Solution key: process spread and mean shift from run lengths of an etch-depth chart

Problem

Si trenches are etched in an SF6 plasma, and one depth reading is taken per wafer. The chart has fixed limits at μ₀ ± H, where μ₀ is the mean depth of the unshifted process and H = 60 nm. A run ends at the first reading outside the limits; its length includes that wafer, and a new run then starts. The data below were made for the exercise and rounded, to a whole wafer in set 0 and to a tenth of a wafer in set 1.

Set 0, mean depth μ₀: 400 runs, average length A₀ = 247 wafers
Set 1, mean depth μ₀ + Δ throughout: 100 runs, average length A₁ = 9.6 wafers

Readings are independent and normal, with the same standard deviation σ in both sets. Find σ and |Δ| with their standard errors.

Solution

(a) Model. Let Φ and φ be the standard normal distribution function and density, L the distance of the limits from μ₀ in standard errors, and d = |Δ|/σ. The mean of n readings has standard error σ/√n, so a shift of d process sigmas moves it by d√n standard errors. The probability of a signal is

p = Φ(−L + d√n) + Φ(−L − d√n).

Independent subgroups make the run length N geometric, P(N = k) = p(1 − p)ᵏ⁻¹. Hence

ARL = 1/p, Var N = (1 − p)/p².

Here n = 1 and L = H/σ. Since p is even in Δ, the data fix |Δ| but not its sign.

(b) Spread. Set 0 has d = 0, so

2Φ(−L) = 1/A₀, which gives L = 2.874
σ = H/L = 20.87 nm.

(c) Shift. Set 1 requires

Φ(−L + d) + Φ(−L − d) = 1/A₁.

The left side has the derivative D = φ(L − d) − φ(L + d), which is positive for d > 0 because |L − d| < L + d. It rises from 1/A₀ to 1, and 1/A₁ lies between these values, so there is one positive root:

d = 1.62
|Δ| = dσ = 33.7 nm.

The plot below shows the average run length 1/p against the mean shift |Δ| on a logarithmic scale, with H = 60 nm and σ = 20.87 nm held fixed. The curve falls steadily from A₀ at zero shift and crosses A₁ = 9.6 wafers only once, at the value of |Δ| found here.

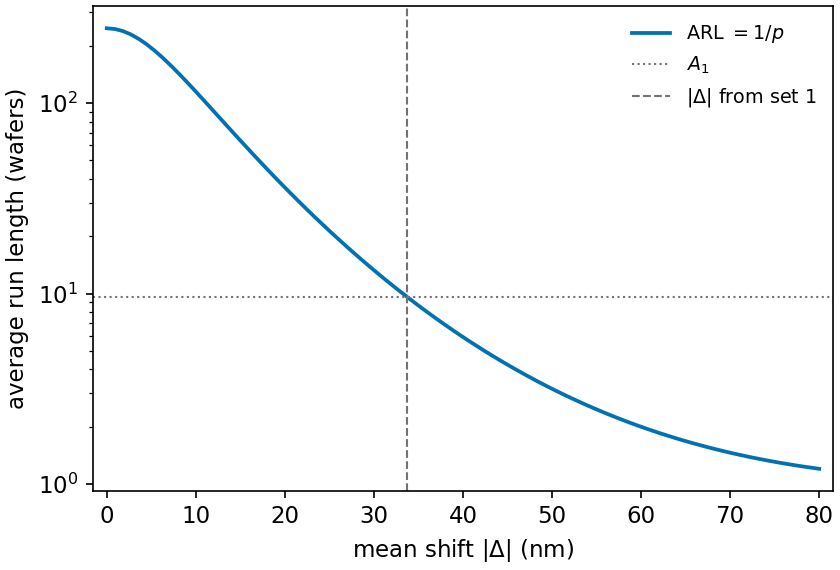

(d) Errors in the data. The average of m independent runs has variance (1 − p)/(mp²). With p estimated by 1/A, its standard error is

s(A) = √[A(A − 1)/m],

so s(A₀) = 12.3 and s(A₁) = 0.91 wafers. The largest rounding error in each average is below a tenth of its standard error and is left out.

(e) Propagation to first order. Differentiating the equation in (b) gives

δL = δA₀/[2A₀²φ(L)], δσ = −H δL/L².

With S = φ(L − d) + φ(L + d), the equation in (c) gives −δA₁/A₁² = −S δL + D δd, so

δd = (S/D) δL − δA₁/(D A₁²).

Since |Δ| = Hd/L,

δ|Δ| = σ[(S/D − d/L) δL − δA₁/(D A₁²)].

The error δL enters twice, through d and through σ, and the two contributions must be combined before squaring. The two sets are independent, so their terms then add in quadrature:

s(|Δ|) = σ√{(S/D − d/L)² s(L)² + [s(A₁)/(D A₁²)]²}.

The terms from A₀ and A₁ are 0.14 nm and 1.14 nm. The larger one comes from set 1, so more shifted runs are the way to reduce the dominant part of the error in |Δ|.

Answer

σ = 20.87 ± 0.11 nm
|Δ| = 33.7 ± 1.1 nm

The uncertainties are one standard error.